# Hydrogen carrier inhibition of silane growth

## Statement

Silicon grows from SiD₄ in a carrier of D₂ at surface temperature $T$. Adsorbed deuterium occupies a fraction $\theta$ of the surface sites and is in dissociative equilibrium with the carrier at partial pressure $P$. If an incoming silane molecule needs two empty neighbouring sites, the growth rate is

$$R=\frac{S_0F}{\left(1+\sqrt{KP}\right)^2},\qquad \theta=\frac{\sqrt{KP}}{1+\sqrt{KP}}. \tag{1}$$

Here $R$ is the number of silicon atoms incorporated per area and time, $F$ is the flux of silane molecules striking the surface, $S_0$ is the incorporation probability on the deuterium-free surface, and $K$ is the adsorption equilibrium constant, with the dimension of an inverse pressure.

At fixed temperature and silane flux, the order of the rate in carrier pressure is

$$n\equiv\left(\frac{\partial\ln R}{\partial\ln P}\right)_{T,F}=-\theta. \tag{2}$$

Let $\beta=1/k_BT$, $S_0=A\,e^{-\beta E_a}$ and $K=K_0\,e^{\beta Q}$, with $A$, $K_0$, $E_a$ and $Q$ constant. At fixed carrier pressure and silane flux, the apparent activation energy is

$$E_{\rm app}\equiv-\left(\frac{\partial\ln R}{\partial\beta}\right)_{P,F}=E_a+\theta Q. \tag{3}$$

The energy $Q$ is counted per D₂ molecule, hence per pair of adsorbed atoms. It is positive when cooling favours adsorption.

## Premises

1. **Sites.** The surface has $N_s$ identical sites per area. Each is empty or holds one deuterium atom. Adsorbed atoms do not interact, so the energy of one site does not depend on its neighbours.
2. **Equilibrium.** Deuterium on the surface is in equilibrium with the carrier through $\mathrm{D_2}+2\,{*}\rightleftharpoons 2\,\mathrm{D^*}$, where $*$ is an empty site. The carrier is an ideal gas at the surface temperature.
3. **Silane uptake.** Each arriving silane molecule meets one pair of neighbouring sites. It is incorporated with probability $S_0$ if both are empty and returns to the gas otherwise. Incorporation is irreversible.
4. **Fragments.** Silane fragments decompose fast enough that the sites they hold can be left out of the site count. Each incorporated molecule leaves one silicon atom in the crystal, and growth leaves $N_s$ unchanged.
5. **Flux.** $F$ is the flux at the surface itself. It can be held fixed while $T$ or $P$ is changed.

Both gases carry the same isotope, so a single coverage $\theta$ describes the surface. No step below uses the mass of the adsorbed atom. The formulas therefore hold equally for SiH₄ in H₂, with the $K$ and $S_0$ that belong to that isotope.

## Proof

### Coverage in equilibrium with the carrier

Let $\mu_D$ be the chemical potential of an adsorbed atom and $\zeta(T)$ the partition function of an atom on its site. In the grand canonical ensemble an empty site has weight 1, and an occupied site has weight

$$z=\zeta\,e^{\beta\mu_D}.$$

The sites are independent by premise 1. The grand partition function of $M$ sites is therefore a product of equal factors, $\Xi=(1+z)^M$, and the mean occupation of a site is

$$\theta=\frac{1}{M}\,z\,\frac{\partial\ln\Xi}{\partial z}=\frac{z}{1+z}. \tag{4}$$

One molecule supplies two atoms, so equilibrium requires $2\mu_D=\mu_{D_2}$. For the ideal gas,

$$\mu_{D_2}=\mu^\circ(T)+k_BT\ln\frac{P}{P^\circ},$$

where $P^\circ$ is the reference pressure at which $\mu^\circ$ is stated. Squaring the weight $z$ gives

$$z^2=\zeta^2e^{2\beta\mu_D}=\zeta^2e^{\beta\mu^\circ}\frac{P}{P^\circ}=KP,\qquad K=\frac{\zeta^2e^{\beta\mu^\circ}}{P^\circ}. \tag{5}$$

Since $z$ is positive, $z=\sqrt{KP}$. Inserting this into (4) gives the coverage in (1). The square root comes from the splitting of one molecule into two atoms.

### Growth rate

A single site is empty with probability $1-\theta=1/(1+z)$. Independence of the sites makes the probability that two chosen neighbours are both empty equal to the product

$$(1-\theta)^2=\frac{1}{(1+z)^2}.$$

By premise 3, the rate is the arriving flux times the probability of finding an empty pair times the incorporation probability on such a pair:

$$R=S_0F(1-\theta)^2=\frac{S_0F}{(1+\sqrt{KP})^2}. \tag{6}$$

This is the rate in (1). The exponent 2 in the denominator comes from the two sites that silane needs. The square root inside the bracket comes from the carrier equilibrium.

### Order in carrier pressure

The logarithm of (6) is

$$\ln R=\ln S_0+\ln F-2\ln(1+z),\qquad z=\sqrt{KP}. \tag{7}$$

At fixed $T$ the constants $S_0$ and $K$ do not change, and $\ln z=\tfrac12\ln K+\tfrac12\ln P$. Hence $\partial z/\partial\ln P=z/2$, and

$$n=-\frac{2}{1+z}\cdot\frac{z}{2}=-\frac{z}{1+z}=-\theta.$$

This proves (2). The factor 2 from the pair of sites cancels the factor $\tfrac12$ from dissociation, which is why the order equals the coverage without a numerical factor.

### Apparent activation energy

At fixed $P$ and $F$, two terms of (7) depend on $\beta$. The first gives

$$\frac{d\ln S_0}{d\beta}=-E_a.$$

For the second, $\ln z=\tfrac12\ln(K_0P)+\tfrac12\beta Q$, so $\partial z/\partial\beta=Qz/2$. Therefore

$$\left(\frac{\partial\ln R}{\partial\beta}\right)_{P,F}=-E_a-\frac{2}{1+z}\cdot\frac{Qz}{2}=-(E_a+\theta Q).$$

Reversing the sign proves (3). For $Q>0$, heating lowers the coverage and frees site pairs, and this adds to the temperature dependence of $S_0$.

If $K_0$ or $A$ varies with temperature, the same differentiation applies with the local definitions $Q(T)=d\ln K/d\beta$ and $E_a(T)=-d\ln S_0/d\beta$. Equation (3) then holds at each temperature with these local values.

## Consequences

### Limits and the link between the two slopes

For $KP\to0$ the coverage tends to zero, and

$$R\to S_0F,\qquad n\to0,\qquad E_{\rm app}\to E_a.$$

For $KP\to\infty$ the coverage tends to one, and the leading form of the rate is

$$R\simeq\frac{S_0F}{KP},\qquad n\to-1,\qquad E_{\rm app}\to E_a+Q.$$

The plot below shows $R/(S_0F)$, which depends on $KP$ alone, together with its two limiting forms. The full rate lies below both limits and passes gradually from one to the other. At $KP=1$, where the limits cross, it is one quarter of their common value.

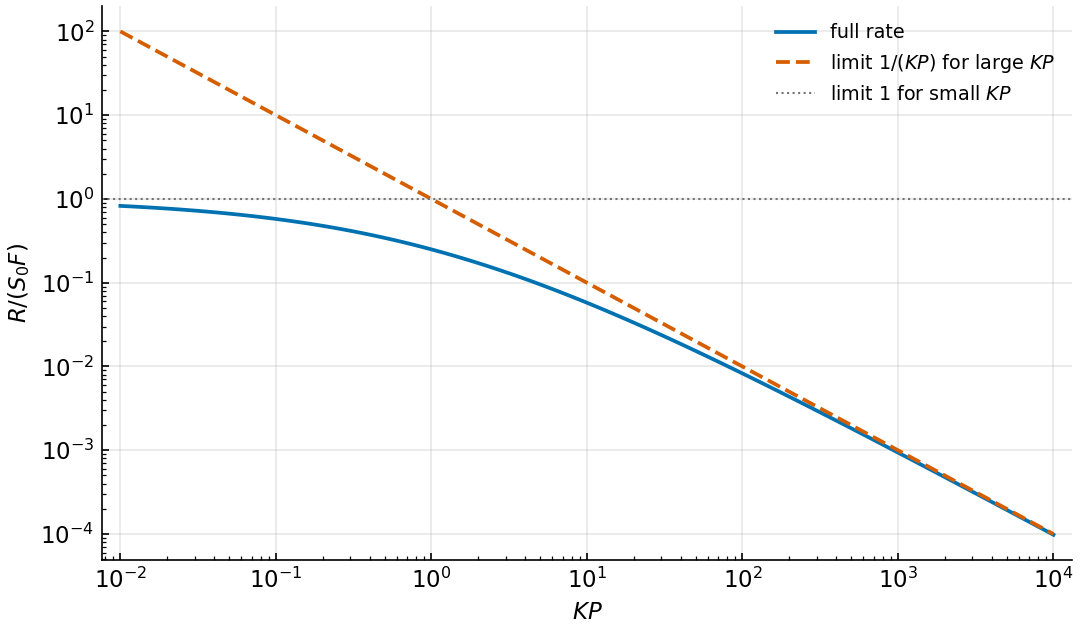

Eliminating $\theta$ between (2) and (3) gives

$$E_{\rm app}=E_a-nQ. \tag{8}$$

At one temperature, a plot of $E_{\rm app}$ against $-n$ for several carrier pressures is thus a straight line with slope $Q$ and intercept $E_a$.

### Curvature and finite changes

From (4), $d\theta/dz=1/(1+z)^2$. With $\partial z/\partial\beta=Qz/2$ this gives

$$\left(\frac{\partial\theta}{\partial\beta}\right)_P=\frac{Q}{2}\,\theta(1-\theta),\qquad
\left(\frac{\partial E_{\rm app}}{\partial\beta}\right)_{P,F}=\frac{Q^2}{2}\,\theta(1-\theta). \tag{9}$$

The second expression is positive for $0<\theta<1$ and $Q\neq0$. The apparent activation energy therefore rises on cooling, and the Arrhenius plot is curved.

Integrating (3) between two temperatures gives

$$-\frac{\ln(R_2/R_1)}{\beta_2-\beta_1}=\frac{1}{\beta_2-\beta_1}\int_{\beta_1}^{\beta_2}E_{\rm app}\,d\beta. \tag{10}$$

The energy obtained from two rates is thus the mean of $E_{\rm app}$ over the interval in $\beta$. By (9) it lies between the values at the two ends.

For a change of carrier pressure from $P_1$ to $P_2$ at fixed $T$ and $F$, equation (6) gives the ratio directly:

$$\frac{R(P_2)}{R(P_1)}=\left(\frac{1+\sqrt{KP_1}}{1+\sqrt{KP_2}}\right)^2
=\exp\left(-\int_{P_1}^{P_2}\theta\,\frac{dP}{P}\right). \tag{11}$$

### Fixed silane pressure instead of fixed flux

The slopes depend on what is held fixed. Let $p$ be the silane partial pressure at the surface and $m$ the mass of a silane molecule. For an ideal gas with a Maxwell distribution at temperature $T$, the number density is $p/k_BT$. Integrating the normal velocity $v$ over molecules moving towards the surface gives

$$F=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{12}$$

At fixed $p$, $\ln F$ contains the term $\tfrac12\ln\beta$. Its contribution to $-\partial\ln R/\partial\beta$ is $-1/(2\beta)$, so

$$-\left(\frac{\partial\ln R}{\partial\beta}\right)_{P,p}=E_a+\theta Q-\tfrac12k_BT. \tag{13}$$

If instead the ratio $p/P$ and the temperature are fixed, $F$ is proportional to $P$. The order in $P$ is then $1-\theta$, because the rising silane flux adds 1 to the order in (2).

### Deuterium brought by silane

Silane also delivers deuterium, and premise 2 requires this supply to be small. A surface balance yields the criterion. Let $k_aP(1-\theta)^2$ be the number of D₂ molecules adsorbed per site and time, and $k_d\theta^2$ the number desorbed. Without silane these rates are equal in equilibrium, so $k_a/k_d=[\theta/(1-\theta)]^2/P=K$.

Now let all four atoms of an incorporated SiD₄ molecule stay on the surface until they leave as D₂, and let surface motion keep the adsorbed atoms randomly distributed. With $\theta'$ for the coverage in the presence of silane, the balance of atoms per site is

$$\frac{d\theta'}{dt}=2k_aP(1-\theta')^2-2k_d\theta'^2+\frac{4S_0F}{N_s}(1-\theta')^2. \tag{14}$$

In the steady state the left side is zero. Division by $2k_d(1-\theta')^2$ gives

$$\left(\frac{\theta'}{1-\theta'}\right)^2=KP+\sigma,\qquad \sigma=\frac{2S_0F}{N_sk_d}. \tag{15}$$

The corresponding rate is

$$R'=\frac{S_0F}{(1+\sqrt{KP+\sigma})^2}. \tag{16}$$

It reduces to (6) for $\sigma/(KP)\to0$. To bound the difference, put $y=KP$ in $2\ln(1+\sqrt y)$. The derivative with respect to $y$ is $1/[\sqrt y(1+\sqrt y)]$, which falls as $y$ rises. Hence

$$\ln\frac{R}{R'}=\int_{KP}^{KP+\sigma}\frac{dy}{\sqrt y\,(1+\sqrt y)}\le\frac{\sigma}{\sqrt{KP}\,(1+\sqrt{KP})}=\theta\,\frac{\sigma}{KP}. \tag{17}$$

The carrier controls the coverage when $\sigma\ll KP$, and the right side of (17) limits the error in the logarithm of the rate.

The orders also change. Differentiating (16) at fixed temperature, with $\sigma$ proportional to $F$, gives

$$\frac{\partial\ln R'}{\partial\ln P}=-\theta'\frac{KP}{KP+\sigma},\qquad
\frac{\partial\ln R'}{\partial\ln F}=1-\theta'\frac{\sigma}{KP+\sigma}. \tag{18}$$

For $\sigma/(KP)\to0$ these become $-\theta$ and 1. A silane order below 1 is, within this balance, the sign that silane supplies part of the adsorbed deuterium.

## Numerical illustration: SiD₄ in D₂

**Conditions.** The surface is at 700 °C, or 973.15 K, and the D₂ partial pressure is 80 Torr. The mass of SiD₄ is 36.14 amu. All surface parameters below are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Silane partial pressure $p$ | 0.001 Torr |
| $S_0$ at the stated temperature | 0.01 |
| $E_a$ | 0.2 eV |
| $Q$ | 2.0 eV |
| $K$ at the stated temperature | 0.005 Torr⁻¹ |
| Site density $N_s$ | 7 × 10¹⁴ cm⁻² |
| Desorption constant $k_d$ | 500 s⁻¹ |
| Atomic density of the film | 5 × 10²² cm⁻³ |

**Coverage and rate.** The product $KP$ is 0.400, so $z=\sqrt{KP}$ is 0.632. Equation (1) gives a coverage $\theta$ of 0.387. From (12), the silane flux is 1.87 × 10¹⁷ cm⁻² s⁻¹. The factor $(1-\theta)^2$ is 0.375, and the rate is

$R=$ 7.03 × 10¹⁴ cm⁻² s⁻¹.

Division by the assumed atomic density gives a growth speed of 0.141 nm/s.

**Slopes.** The order in D₂ pressure at fixed silane flux is −0.387. The apparent activation energy is

$E_{\rm app}=E_a+\theta Q=$ 0.975 eV.

At fixed silane partial pressure, (13) gives 0.933 eV.

**Change of pressure.** Raising the D₂ pressure to 160 Torr at the same temperature and silane flux multiplies the rate by 0.743, from (11).

**Change of temperature.** At 720 °C, with $P$ and $F$ unchanged, $K$ is 0.00309 Torr⁻¹ and the coverage is 0.332. Holding $F$ fixed requires multiplying the silane partial pressure by 1.010, by (12). The rate is multiplied by 1.25. The two rates give an energy of 0.919 eV, which lies between the local values 0.864 eV at the higher temperature and 0.975 eV at the lower one, as (10) requires.

**Check of the equilibrium premise.** At 700 °C and 80 Torr, $\sigma$ is 0.0107 and $\sigma/(KP)$ is 0.0268. The steady-state coverage from (15) is 0.391. Including the deuterium from silane multiplies the rate by 0.9898. The bound (17) on $\ln(R/R')$ is 0.0104, so the carrier sets the coverage in this model to within that margin in the logarithm of the rate.